# Off-diagonal Lagrange multipliers when each orbital has its own operator

An energy functional whose orbitals see different one-electron operators gives orbital equations that are coupled through a Hermitian multiplier matrix $\lambda$. This page derives the equations and the symmetry condition on $\lambda$, then shows with the singlet 1s2s state of Li⁺ that a unitary rotation which makes $\lambda$ diagonal can destroy stationarity.

## Premises and conventions

Atomic units are used. The orbitals $\varphi_1,\dots,\varphi_n$ are spatial functions with $\langle\varphi_i|\varphi_j\rangle=\delta_{ij}$. The energy is

$$E=\sum_i q_i\langle\varphi_i|h|\varphi_i\rangle+\tfrac12\sum_{ij}\left(A_{ij}J_{ij}-B_{ij}K_{ij}\right),$$

with fixed occupations $q_i>0$, a Hermitian one-electron operator $h$, and real symmetric coefficients $A_{ij}$, $B_{ij}$. Here $J_{ij}=\langle\varphi_i|J_j|\varphi_i\rangle$ and $K_{ij}=\langle\varphi_i|K_j|\varphi_i\rangle$, where

$$J_jf(\mathbf r)=\int\frac{|\varphi_j(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}d\mathbf r'\,f(\mathbf r),\qquad K_jf(\mathbf r)=\varphi_j(\mathbf r)\int\frac{\varphi_j^*(\mathbf r')f(\mathbf r')}{|\mathbf r-\mathbf r'|}d\mathbf r'.$$

Orthogonality-constrained Hartree theory is the case $q_i=1$, $A_{ij}=1-\delta_{ij}$, $B_{ij}=0$.

## Step 1: the operator of each orbital

Both $J_{ij}$ and $K_{ij}$ are symmetric in $i,j$. Varying the two complex-conjugated orbitals in each gives two terms, which cancel the factor $\tfrac12$ in the double sum. Hence

$$\delta E=2\,\mathrm{Re}\sum_i\langle\delta\varphi_i|G_i|\varphi_i\rangle,\qquad G_i\equiv q_iF_i=q_ih+\sum_j\left(A_{ij}J_j-B_{ij}K_j\right).$$

Each $G_i$ is Hermitian.

## Step 2: variations that keep the orbitals orthonormal

Write a first-order change as

$$\delta\varphi_i=\sum_j\varphi_jX_{ji}+\chi_i,\qquad \langle\varphi_j|\chi_i\rangle=0\ \text{for all } i,j.$$

Orthonormality to first order requires $X_{ji}+X_{ij}^*=0$, so $X$ is anti-Hermitian. Every such change is realised by an orthonormal path: the operator

$$T=\sum_{ij}|\varphi_j\rangle X_{ji}\langle\varphi_i|+\sum_i\left(|\chi_i\rangle\langle\varphi_i|-|\varphi_i\rangle\langle\chi_i|\right)$$

is anti-Hermitian, $e^{\tau T}$ is unitary for real $\tau$, and $T\varphi_i=\delta\varphi_i$.

Define $\lambda_{ji}=\langle\varphi_j|G_i|\varphi_i\rangle$. Then

$$\delta E=2\,\mathrm{Re}\sum_i\langle\chi_i|G_i|\varphi_i\rangle+2\,\mathrm{Re}\sum_{ij}X_{ji}^*\lambda_{ji}.$$

## Step 3: the two stationarity conditions

**External variations.** Set $X=0$. Choosing $\chi_i$ equal to the part of $G_i\varphi_i$ orthogonal to all orbitals makes $\delta E$ twice the sum of the squared norms of these parts. Stationarity therefore makes each part zero:

$$\boxed{q_iF_i\varphi_i=\sum_j\varphi_j\lambda_{ji}}$$

**Internal variations.** Set $\chi_i=0$. Using $X_{ji}=-X_{ij}^*$ in the complex-conjugate half and exchanging the summation labels gives

$$\delta E=\sum_{ij}X_{ji}^*\left(\lambda_{ji}-\lambda_{ij}^*\right).$$

The matrix $\lambda-\lambda^\dagger$ is anti-Hermitian, so $X=\lambda-\lambda^\dagger$ is an allowed choice. It gives $\delta E=\sum_{ij}|\lambda_{ji}-\lambda_{ij}^*|^2$, which vanishes if and only if $\lambda=\lambda^\dagger$. Since $\lambda_{ij}^*=\langle\varphi_j|q_jF_j|\varphi_i\rangle$, this reads

$$\boxed{\langle\varphi_j|q_iF_i-q_jF_j|\varphi_i\rangle=0}$$

Conversely, the two boxed conditions make $\delta E=0$ for every allowed variation.

## Step 4: which multipliers a rotation can remove

Group the orbitals into shells such that $q_i$, $A_{ij}$ and $B_{ij}$ depend on the shells of $i$ and $j$ alone. All orbitals of shell $s$ then share one operator $G_s$. A unitary $U_s$ within each shell preserves $\sum_{j\in s}\varphi_j(\mathbf r)\varphi_j^*(\mathbf r')$, and with it $E$ and every $G_s$. For $\varphi'_k=\sum_{i\in s}\varphi_iU_{ik}$, the orbital equations become

$$G_s\varphi'_k=\sum_j\varphi'_j(U^\dagger\lambda U)_{jk},\qquad U=\bigoplus_sU_s.$$

The Hermitian block within each shell can thus be diagonalised. A block between shells becomes $U_s^\dagger\lambda_{st}U_t$, which has the same sum of squared moduli. If it is nonzero, it stays nonzero.

A rotation between shells has no such protection. It turns the left-hand side into $\sum_iG_i\varphi_iU_{ik}$, which need not be one operator acting on $\varphi'_k$, and it can change $E$. The following case shows that this happens.

## Numerical illustration: singlet 1s2s of Li⁺

Take real orthonormal orbitals $a,b$ and the spatial function $\Psi=[a(1)b(2)+b(1)a(2)]/\sqrt2$. With $(pq|rs)=\iint p(1)q(1)r(2)s(2)/r_{12}$, its energy is

$$E=h_{aa}+h_{bb}+(aa|bb)+(ab|ab).$$

Thus $q_a=q_b=1$, $F_a=h+J_b+K_b$ and $F_b=h+J_a+K_a$, and

$$\lambda_{ba}=h_{ab}+2(ab|bb),\qquad\lambda_{ab}=h_{ab}+2(ab|aa).$$

The symmetry condition is $(ab|aa)=(ab|bb)$. It does not require $\lambda_{ab}=0$.

**Model.** The nuclear charge is $Z=3$. The assumed basis consists of the hydrogenic functions $u_1$ (1s) and $u_2$ (2s) of this charge, both positive at the nucleus. They are orthonormal, with $h_{11}=-Z^2/2$, $h_{22}=-Z^2/8$ and $h_{12}=0$. Inside this two-function space there are no external variations, so one angle describes all orbital pairs up to signs and labels:

$$a=u_1\cos\theta+u_2\sin\theta,\qquad b=-u_1\sin\theta+u_2\cos\theta.$$

**Integrals.** With $x=Zr$, the radial densities $\rho_{pq}$ and their integrals $Q_{pq}(x)=\int_0^x\rho_{pq}\,dx'$ are

- $\rho_{11}=4x^2e^{-2x}$, $\quad Q_{11}=1-e^{-2x}(1+2x+2x^2)$
- $\rho_{12}=\sqrt2\,x^2(1-\tfrac x2)e^{-3x/2}$, $\quad Q_{12}=\tfrac{\sqrt2}{3}x^3e^{-3x/2}$
- $\rho_{22}=\tfrac12x^2(1-\tfrac x2)^2e^{-x}$, $\quad Q_{22}=1-e^{-x}(1+x+\tfrac{x^2}{2}+\tfrac{x^4}{8})$

The angular average of $1/r_{12}$ is the reciprocal of the larger radius. Splitting the double integral at $r_1=r_2$ gives

$$(pq|rs)=Z\int_0^\infty\frac{\rho_{pq}Q_{rs}+\rho_{rs}Q_{pq}}{x}\,dx.$$

**Stationary angle.** Inserting the rotated orbitals gives $\Psi=S\cos2\theta+D\sin2\theta$, where $S=[u_1u_2+u_2u_1]/\sqrt2$ and $D=[u_2u_2-u_1u_1]/\sqrt2$. The matrix elements are

$$E_S=h_{11}+h_{22}+(11|22)+(12|12),$$
$$E_D=h_{11}+h_{22}+\tfrac12[(11|11)+(22|22)]-(12|12),$$
$$W=\langle S|H|D\rangle=(12|22)-(12|11).$$

They are $E_S=-4.9295$, $E_D=-4.5278$ and $W=-0.2423$ hartree. Therefore

$$E(\theta)=\tfrac12(E_S+E_D)+\tfrac12(E_S-E_D)\cos4\theta+W\sin4\theta.$$

Setting the derivative to zero gives $\tan4\theta=2W/(E_S-E_D)$. Because $E_S<E_D$, the principal arctangent gives the minimum, $\theta_0=12.59$ degrees. With $M=\sqrt{(E_S-E_D)^2/4+W^2}$,

$$E(\theta)=\tfrac12(E_S+E_D)-M\cos4(\theta-\theta_0).$$

At $\theta_0$ the model gives, in hartree:

| Quantity | Value |
|---|---|
| $E(\theta_0)$ | −5.0434 |
| $\lambda_{aa}$ | −3.758 |
| $\lambda_{bb}$ | −0.7036 |
| $\lambda_{ab}=\lambda_{ba}$ | 0.6808 |

**Diagonalising $\lambda$.** A further rotation by $\eta$ removes the off-diagonal element of this fixed matrix if

$$\tan2\eta=\frac{2\lambda_{ab}}{\lambda_{aa}-\lambda_{bb}},\qquad \eta=−12.01\ \text{degrees}.$$

The energy then rises by

$$E(\theta_0+\eta)-E(\theta_0)=2M\sin^22\eta,$$

which is 0.1044 hartree, or 2.84 eV. The slope $dE/d\theta$ at the new angle is −0.936 hartree per radian, so the rotated orbitals are not stationary. Other diagonalising rotations differ by multiples of $\pi/2$, which exchange the orbitals up to signs and leave $E$ unchanged.

The remaining distinct stationary angle, $\theta_0+\pi/4$, is a maximum and has $\lambda_{ab}=0.7580$ hartree. Hence no stationary orbital pair in this model has a diagonal $\lambda$: the off-diagonal multiplier is part of the solution.

The multipliers $\lambda_{ab}$ and $\lambda_{ba}$ are compared over a quarter turn of $\theta$, with the nuclear charge fixed at $Z=3$. They are equal only at the two stationary angles, and both crossings lie well above zero. Each multiplier vanishes at an angle of its own, where the other does not.

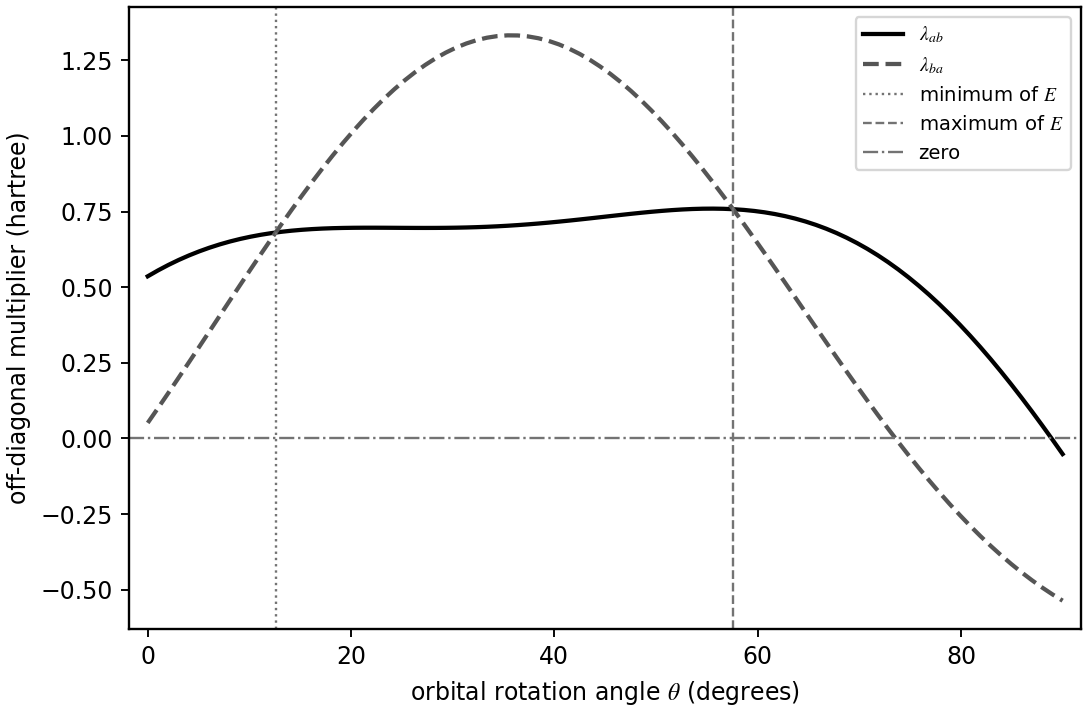

